# How much metal stays dissolved when relaxation gettering freezes out during cooling?

**Question.** I am treating chromium in silicon, cooled from 1000 °C with few precipitates. The dissolved concentration $C$ exchanges linearly with fixed sinks. Both the capture rate and the solubility follow Arrhenius laws, and $1/T$ rises linearly in time. The metal is in equilibrium with the sinks when cooling starts. What concentration is left in solution at the end, and can it be derived in two independent ways? I would also like to know what changes when the sinks are so few that exchange is slow from the start.

---

## Answer

Let $E_m>0$ be the activation energy of the capture rate $k$, and $E_s>0$ that of the solubility $C_{\rm eq}$. If exchange at the start is fast compared with the cooling, in the sense $k(T_0)/(E_m r)\to\infty$, then

$$
C_f=\Gamma\!\left(1+\frac{E_s}{E_m}\right)C_{\rm eq}(T^*),\qquad k(T^*)=E_m r,\qquad r=\frac{d}{dt}\frac{1}{k_BT}.
$$

For a finite starting rate, $\Gamma(1+s)$ is replaced by $s\,\gamma(s,X)$, where $s=E_s/E_m$, $X=k(T_0)/(E_m r)$ and $\gamma(s,X)=\int_0^X x^{s-1}e^{-x}dx$ is the lower incomplete gamma function. With few precipitates this replacement matters, as the numbers below show.

### Model and variables

The rate law is

$$
\frac{dC}{dt}=-k(T)\,[C-C_{\rm eq}(T)],\qquad k=k_0e^{-E_m/k_BT},\qquad C_{\rm eq}=C_0e^{-E_s/k_BT}.
$$

The prefactors $k_0$ and $C_0$ are constant. Cooling starts at $T_0$ with $C=C_{\rm eq}(T_0)$, and $1/k_BT=1/k_BT_0+rt$ with constant $r>0$. "Final" means $t\to\infty$, so $T\to0$.

Use the capture rate itself as a clock:

$$
x=\frac{k(T)}{E_m r}.
$$

Since $k$ is proportional to $e^{-E_m rt}$,

$$
\frac{dx}{dt}=-E_m r\,x=-k .
$$

Thus $x$ falls from $X$ to $0$. It is also the integral of $k$ over all the time that remains. The temperature $T^*$ is the one at which $x=1$. It exists as a positive temperature if $k_0>E_m r$. If $X<1$, it lies above $T_0$ and is a reference temperature which the cooling run never visits.

The solubility is a power of the same variable:

$$
C_{\rm eq}(T)=C_{\rm eq}(T^*)\,x^s .
$$

With $y=C/C_{\rm eq}(T^*)$, dividing the rate law by $dx/dt=-k$ gives

$$
\frac{dy}{dx}=y-x^s,\qquad y(X)=X^s. \tag{1}
$$

The number sought is $y(0)$.

### First derivation: integrating factor

Multiply (1) by $e^{-x}$:

$$
\frac{d}{dx}\left(e^{-x}y\right)=-x^s e^{-x}.
$$

Integrate from $0$ to $X$ and insert the initial condition:

$$
y(0)=X^s e^{-X}+\int_0^X x^s e^{-x}\,dx. \tag{2}
$$

The first term is the part of the initial content that has never been exchanged. The second collects what the sinks supplied at each stage and what then survived to the end.

Integration by parts gives

$$
\int_0^X x^s e^{-x}dx=-X^s e^{-X}+s\int_0^X x^{s-1}e^{-x}dx .
$$

The boundary term cancels the first term of (2), leaving

$$
\boxed{\,C_f=s\,\gamma(s,X)\,C_{\rm eq}(T^*)\,} \tag{3}
$$

For $X\to\infty$, $s\,\gamma(s,X)\to s\,\Gamma(s)=\Gamma(1+s)$, which is the stated result.

For $X\to0$, expanding the exponential in the integrand gives $s\,\gamma(s,X)\to X^s$ to leading order. Then $C_f\to C_{\rm eq}(T_0)$: without exchange, the starting content is frozen in.

### Second derivation: recursion and log-convexity

This route finds the gamma function without solving (1) by an integral. Write $y_s(x)$ for the solution of (1) with exponent $s\ge0$, and $F_X(s)=y_s(0)$ for its final value.

**Step 1: a recursion.** Take exponent $s+1$, so that $y_{s+1}'=y_{s+1}-x^{s+1}$. The derivative $u=y_{s+1}'$ obeys

$$
u'=u-(s+1)x^s,\qquad u(X)=0,
$$

where the initial value vanishes because the run starts in equilibrium. The function $(s+1)y_s$ obeys the same differential equation, but starts at $(s+1)X^s$. The difference of the two therefore obeys $w'=w$, so

$$
(s+1)y_s(x)-u(x)=(s+1)X^s e^{x-X}.
$$

At $x=0$ the source $x^{s+1}$ vanishes, hence $u(0)=y_{s+1}(0)$. This gives

$$
F_X(s+1)=(s+1)F_X(s)-(s+1)X^s e^{-X}. \tag{4}
$$

For $s=0$ the solubility is constant and the system stays in equilibrium, so $F_X(0)=1$.

**Step 2: log-convexity.** Replace $x^s$ by any continuous source $g(x)\ge0$, with starting value $g(X)$. The final value $L[g]$ is linear in $g$. It is also non-negative: $dC/dt\ge-kC$ implies that at least the fraction $e^{-X}$ of the starting value survives. For $g=x^p$ this bound is $X^p e^{-X}$, so $F_X(p)>0$.

For $0\le\lambda\le1$ and $a,b\ge0$, Young's inequality says $a^{1-\lambda}b^\lambda\le(1-\lambda)a+\lambda b$. Set $a=x^p/F_X(p)$ and $b=x^q/F_X(q)$, then apply $L$ to both sides. The right side becomes $1$, and

$$
F_X\big((1-\lambda)p+\lambda q\big)\le F_X(p)^{1-\lambda}F_X(q)^\lambda. \tag{5}
$$

So $\ln F_X$ is a convex function of the exponent.

**Step 3: the hot-start limit.** During cooling $C_{\rm eq}$ does not rise, so a run that begins in equilibrium keeps $C\ge C_{\rm eq}$. A run begun at a larger $X$ therefore reaches any smaller starting point with at least the equilibrium content, and $F_X(s)$ does not decrease with $X$. By (4), $F_X(m)\le m!$ for each integer $m\ge0$. By (5), values between integers are bounded too. Hence $F(s)=\lim_{X\to\infty}F_X(s)$ exists. It inherits log-convexity and satisfies

$$
F(s+1)=(s+1)F(s),\qquad F(0)=1,\qquad F(n)=n! .
$$

**Step 4: the function is fixed by a squeeze.** Let $0<s\le1$ and let $n\ge1$ be an integer. Convexity on the interval from $n$ to $n+1$ gives an upper bound on $F(n+s)$. Comparing the slope of $\ln F$ from $n-1$ to $n$ with that from $n$ to $n+s$ gives a lower bound:

$$
n!\,n^s\le F(n+s)\le n!\,(n+1)^s.
$$

The recursion gives $F(n+s)=(s+1)(s+2)\cdots(s+n)\,F(s)$. Divide by this product. The ratio of the two bounds is $(1+1/n)^s\to1$, so

$$
F(s)=\lim_{n\to\infty}\frac{n!\,n^s}{(s+1)(s+2)\cdots(s+n)}=\Gamma(1+s),
$$

by Euler's limit formula. The recursion extends this to every $s>1$. Therefore $C_f=\Gamma(1+s)C_{\rm eq}(T^*)$ in the hot-start limit, in agreement with the first derivation.

### Numbers for few precipitates

Take a model metal impurity in a silicon-like crystal. The material parameters are assumed, so the results belong to this model and are not measured properties of chromium in silicon.

Let $n_p$ spherical precipitates per volume have a fixed capture radius $R_p$. For steady diffusion to well-separated spheres, with $C=C_{\rm eq}$ at each surface, the capture rate is

$$
k=4\pi n_pR_pD,\qquad D=D_0e^{-E_m/k_BT}.
$$

The inputs are:

- assumed capture radius $R_p$: 50 nm
- assumed diffusion prefactor $D_0$: 0.01 cm²/s
- assumed energies: $E_m$ = 1.0 eV and $E_s$ = 2.8 eV, so $s$ = 2.8
- assumed solubility prefactor $C_0$: 5 × 10²⁴ cm⁻³
- starting temperature $T_0$: 1000 + 273.15 = 1273.15 K
- initial cooling rate $q=-dT/dt$ at $T_0$: 0.1 K/s

The linear rise of $1/T$ means

$$
T(t)=\frac{T_0}{1+qt/T_0},\qquad r=\frac{q}{k_BT_0^2}.
$$

From $k(T^*)=E_m r$ it follows that

$$
\frac1{T^*}=\frac1{T_0}+\frac{k_B}{E_m}\ln X .
$$

The starting content is $C_{\rm eq}(T_0)$ = 4.12 × 10¹³ cm⁻³. Three precipitate densities give:

| $n_p$ (cm⁻³) | $X$ | $T^*$ (K) | $\Gamma(1+s)C_{\rm eq}(T^*)$ (cm⁻³) | $C_f$ from (3) (cm⁻³) |
|---|---|---|---|---|
| 10⁷ | 0.966 | 1280 | 2.13 × 10¹⁴ | 2.06 × 10¹³ |
| 10⁸ | 9.66 | 1020 | 3.38 × 10¹¹ | 3.37 × 10¹¹ |
| 10⁹ | 96.6 | 848 | 5.36 × 10⁸ | 5.36 × 10⁸ |

In the first row the hot-start formula gives more metal than was present at the beginning. Its premise $X\to\infty$ is not met there, and (3) must be used. In the second row the hot-start formula exceeds (3) by 0.27 percent. The sign of this difference is general, because $\gamma(s,X)<\Gamma(s)$ for finite $X$.

The plot below shows both results against the precipitate density, for a start at 1000 °C, an initial cooling rate of 0.1 K/s and a capture radius of 50 nm. With many precipitates the two curves merge. With few, (3) levels off at the starting content $C_{\rm eq}(T_0)$, while the hot-start formula rises past it.

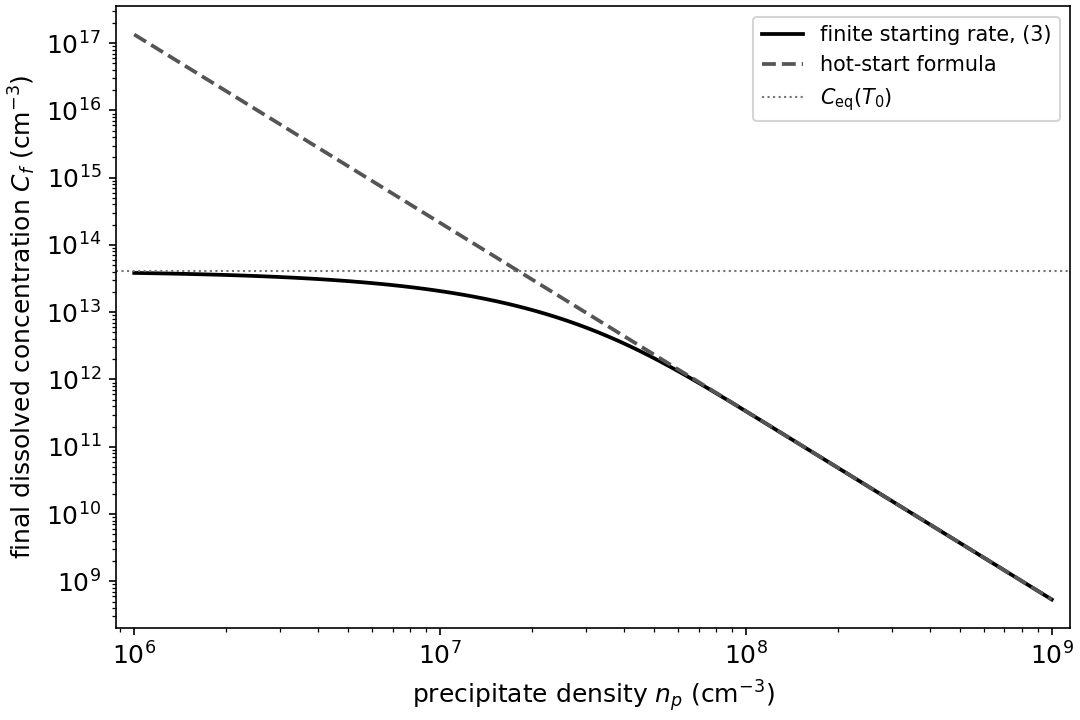

Stopping at a finite temperature can also be bounded. Since $0\le dy/dx\le y$ during the run, the content at a stage $x$ lies between $C_f$ and $C_fe^x$. For the second row, $x$ at 300 K is 1.4 × 10⁻¹², which fixes the remaining relative change to at most $e^x-1$.

### What the result says about freezing

**$T^*$ is a reference temperature.** If one defines a freezing temperature $T_f$ by $C_{\rm eq}(T_f)=C_f$, the hot-start formula gives

$$
\frac1{T_f}=\frac1{T^*}-\frac{k_B}{E_s}\ln\Gamma(1+s).
$$

For the second row this is 1070 K, compared with $T^*$ = 1020 K.

**Cooling rate and sink density enter together.** At fixed $T_0$, $C_{\rm eq}(T^*)=C_{\rm eq}(T_0)X^{-s}$, so the hot-start result is

$$
C_f=\Gamma(1+s)\,C_{\rm eq}(T_0)\left[\frac{E_m r}{k(T_0)}\right]^s .
$$

As long as the hot-start premise holds, ten times faster cooling has the same effect as ten times fewer precipitates. Either raises the frozen-in content of this model by a factor of 631.

### What each route assumes

Both routes use linear exchange, sinks whose number and capture radius stay fixed, Arrhenius laws with constant prefactors, a linear rise of $1/T$ and a start in equilibrium.

**The integrating factor** needs no limit on the starting rate. It yields (3) for every $X>0$, and the gamma function follows when $X\to\infty$. A different initial content $C_i$ is handled by replacing $X^s$ in (2) with $C_i/C_{\rm eq}(T^*)$. Its contribution to $y(0)$ carries the factor $e^{-X}$, so for a fixed ratio $C_i/C_{\rm eq}(T_0)$ it vanishes in the hot-start limit.

**The recursion route** uses the equilibrium start to set $u(X)=0$, the power law $C_{\rm eq}\propto x^s$ to link neighbouring exponents, and the linearity and positivity of the exchange to obtain convexity. It takes $X\to\infty$ before identifying the function, so it gives the hot-start result but not the closed form (3). It relies on Euler's limit for $\Gamma$, where the first route relies on Euler's integral.